## Appendix: Coupling-constant integration in a two-configuration model of Li⁺

### General statement

Let $H_\lambda=H_0+\lambda V$, with $H_0$ and $V$ Hermitian and independent of $\lambda$. Let $\psi_\lambda$ be a normalised eigenstate with energy $E(\lambda)$, both differentiable on $0\le\lambda\le1$. Differentiating $E=\langle\psi_\lambda|H_\lambda|\psi_\lambda\rangle$ gives

$$
\frac{dE}{d\lambda}=E\,\frac{d}{d\lambda}\langle\psi_\lambda|\psi_\lambda\rangle+\langle\psi_\lambda|V|\psi_\lambda\rangle=\langle V\rangle_\lambda ,
$$

because the norm is constant. Integration yields

$$
E(1)-E(0)=\int_0^1\langle V\rangle_\lambda\,d\lambda. \tag{1}
$$

Here $\langle V\rangle_\lambda$ contains the full operator $V$, without the factor $\lambda$.

### The model

Atomic units are used, so energies are in hartree. The nucleus is a fixed point charge $Z$, with $Z=3$ for Li⁺, and the Hamiltonian is non-relativistic:

$$
H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right),\qquad V=\frac{1}{r_{12}} .
$$

The model space is spanned by two spin-singlet configurations built from hydrogenic orbitals of charge $Z$:

$$
|1\rangle=|1s^2\rangle,\qquad |2\rangle=|1s2s,\ \text{singlet}\rangle .
$$

Both operators are projected onto this fixed space. The projected operators are Hermitian and independent of $\lambda$, so (1) applies to the model itself.

With $\rho=Zr$, the normalised radial functions are

$$
u_1=2\rho e^{-\rho},\qquad u_2=\frac{\rho}{\sqrt2}\left(1-\frac{\rho}{2}\right)e^{-\rho/2}.
$$

For $s$ orbitals the angular average of $1/r_{12}$ is $Z/\rho_>$, where $\rho_>$ is the larger of $\rho_1$ and $\rho_2$. The products $u_1^2$ and $u_1u_2$ therefore produce the potentials $Z\phi_{11}$ and $Z\phi_{12}$, with

$$
\phi_{11}=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho},\qquad
\phi_{12}=\frac{2\sqrt2}{3^3}(2+3\rho)e^{-3\rho/2}.
$$

The required integrals over $0<\rho<\infty$ are

$$
\int u_1^2\phi_{11}\,d\rho=\frac58,\qquad \int u_2^2\phi_{11}\,d\rho=\frac{17}{3^4},
$$

$$
\int u_1u_2\phi_{12}\,d\rho=\frac{2^4}{3^6},\qquad \int u_1^2\phi_{12}\,d\rho=\frac{2^{12}\sqrt2}{3^3\,7^4}.
$$

In the singlet, the direct and exchange integrals add. The normalisation of $|2\rangle$ multiplies the off-diagonal integral by $\sqrt2$. Hence $V_{11}=ZA$, $V_{22}=ZB$ and $V_{12}=ZC$, where

$$
A=\frac58,\qquad B=\frac{13^2}{3^6},\qquad C=\frac{2^{13}}{3^3\,7^4}.
$$

Numerically, $B=0.23182$ and $C=0.12637$. The unperturbed energies are $-Z^2$ and $-5Z^2/8$. With $x=\lambda/Z$, the model Hamiltonian is

$$
H_\lambda=Z^2\begin{pmatrix}-1+Ax & Cx\\ Cx & -\frac58+Bx\end{pmatrix}.
$$

### Closed solution

Define

$$
D(x)=\frac38-(A-B)x,\qquad S(x)=\sqrt{D(x)^2+4C^2x^2}.
$$

The lower eigenvalue is $E(\lambda)=Z^2\varepsilon(\lambda/Z)$, with

$$
\varepsilon(x)=-\frac{13}{16}+\frac{A+B}{2}x-\frac{S(x)}2. \tag{2}
$$

Its eigenvector is $\cos\theta\,|1\rangle-\sin\theta\,|2\rangle$, where $\cos2\theta=D/S$, $\sin2\theta=2Cx/S$ and $0\le2\theta<\pi$. The repulsion follows directly from this state:

$$
\begin{aligned}
\langle V\rangle_\lambda&=Z\left(A\cos^2\theta+B\sin^2\theta-2C\sin\theta\cos\theta\right)\\
&=Z\left[\frac{A+B}{2}+\frac{(A-B)D-4C^2x}{2S}\right].
\end{aligned}\tag{3}
$$

Since $SS'=-(A-B)D+4C^2x$, the last fraction equals $-S'/2$. With $d\lambda=Z\,dx$ and $S(0)=3/8$, integration gives

$$
\int_0^1\langle V\rangle_\lambda\,d\lambda
=Z^2\left[\frac{A+B}{2Z}-\frac{S(1/Z)}2+\frac3{16}\right]
=E(1)-E(0).
$$

This is (1), obtained from the eigenvector on one side and the eigenvalue on the other.

### Numbers for Li⁺

The table lists the model values in hartree. The last column is the rise of $\langle H_0\rangle$ above $E(0)$, equal to $\frac38Z^2\sin^2\theta$.

| $\lambda$ | $E(\lambda)$ | $\langle V\rangle_\lambda$ | $\langle H_0\rangle_\lambda-E(0)$ |
|---|---:|---:|---:|
| 0 | -9.0000 | 1.8750 | 0 |
| 1/4 | -8.5342 | 1.8506 | 0.0032 |
| 1/2 | -8.0753 | 1.8185 | 0.0154 |
| 3/4 | -7.6258 | 1.7758 | 0.0423 |
| 1 | -7.1886 | 1.7189 | 0.0924 |

The integral of (3) is 1.8114 hartree, and the difference of the eigenvalues is 1.8114 hartree, or 49.29 eV. The endpoint repulsion $\langle V\rangle_1$ is smaller than this difference. The missing part is the rise of $\langle H_0\rangle$:

$$
E(1)-E(0)=\langle V\rangle_1+\langle H_0\rangle_1-E(0).
$$

The ordering follows from the second derivative of (2),

$$
\varepsilon''(x)=-\frac{9C^2}{32S(x)^3}<0 .
$$

Thus $\langle V\rangle_\lambda$ decreases strictly with $\lambda$, and its average lies between its endpoint values:

$$
\langle V\rangle_1<E(1)-E(0)<\langle V\rangle_0 .
$$

At small $\lambda$, $\langle V\rangle_\lambda=AZ-\frac{16}{3}C^2\lambda+O(\lambda^2)$. Integration halves the linear coefficient and gives the second-order energy $-\frac83C^2\lambda^2$.

$\langle V\rangle_\lambda$ from (3) is plotted against $\lambda$ at fixed $Z=3$, together with its small-$\lambda$ line and a horizontal line at its average, $E(1)-E(0)$. The full curve falls increasingly steeply, crosses the average and ends at 1.719 hartree, whereas the small-$\lambda$ line only falls to 1.790 hartree.

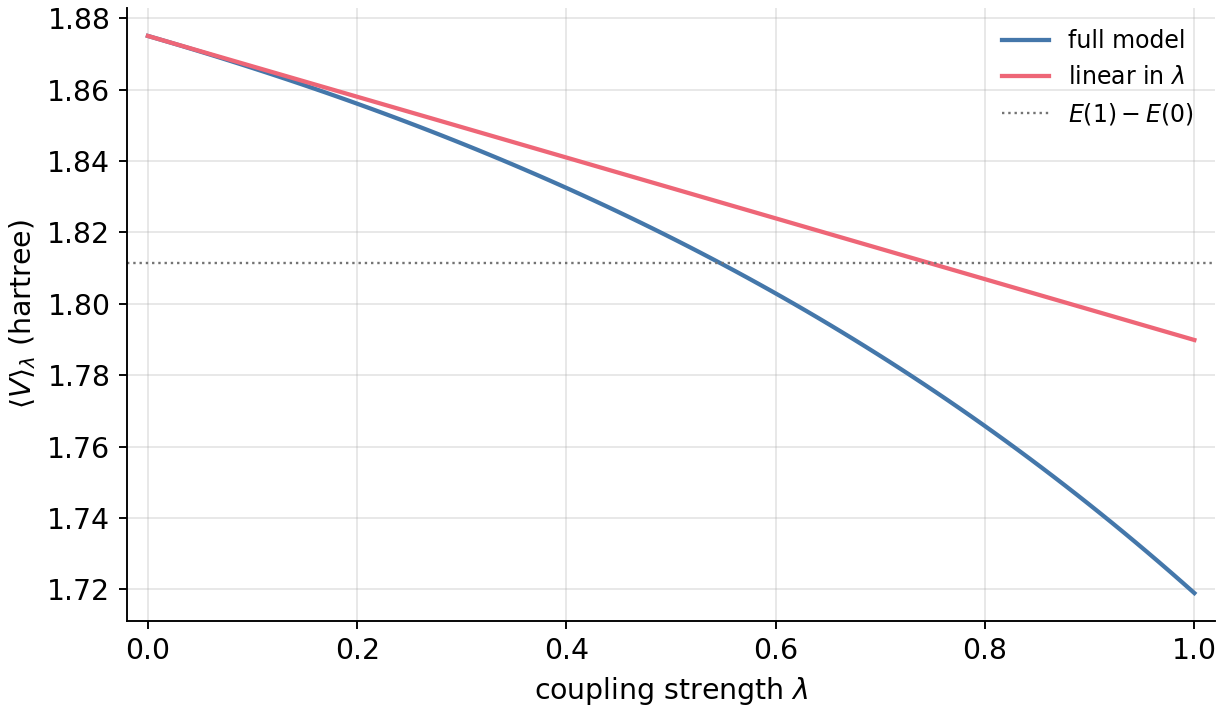

### From coupling strength to a physical scale

The model energy depends on $\lambda$ through $x=\lambda/Z$, apart from the prefactor $Z^2$. The coupling integral can therefore be replaced by an integral over fully interacting ions of different nuclear charge. Let $w(x)$ be the repulsion energy at $\lambda=1$ and nuclear charge $1/x$, with the orbitals scaled to that charge. Then $w(x)=\varepsilon'(x)/x$, and

$$
E(1)-E(0)=Z^2\int_0^{1/Z}x\,w(x)\,dx. \tag{4}
$$

The uniform electron gas has the same structure. Take $N$ electrons in a periodic cell of volume $\frac43\pi r_s^3N$, with a uniform neutralising background. Let $H_0$ be the kinetic energy and $V$ the total Coulomb energy, including the background. Measuring lengths in units of $r_s$ multiplies $H_0$ by $r_s^{-2}$ and $V$ by $r_s^{-1}$. The ground-state energy per electron is therefore

$$
e(\lambda,r_s)=r_s^{-2}f(\lambda r_s).
$$

Assume that $f$ is continuously differentiable and that these relations persist as $N\to\infty$ at fixed $r_s$. The interaction energy per electron at full coupling is

$$
v(r_s)=\left.\frac{\partial e}{\partial\lambda}\right|_{\lambda=1}=\frac{f'(r_s)}{r_s}.
$$

For uniform density the background cancels the Hartree energy, so $e_{xc}(r_s)=e(1,r_s)-e(0,r_s)$. Integrating $f'(x)=x\,v(x)$ gives

$$
e_{xc}(r_s)=\frac{f(r_s)-f(0)}{r_s^2}=\frac1{r_s^2}\int_0^{r_s}x\,v(x)\,dx. \tag{5}
$$

Equation (4) becomes (5) under the replacements $1/Z\to r_s$, $w\to v$ and $E(1)-E(0)\to e_{xc}$.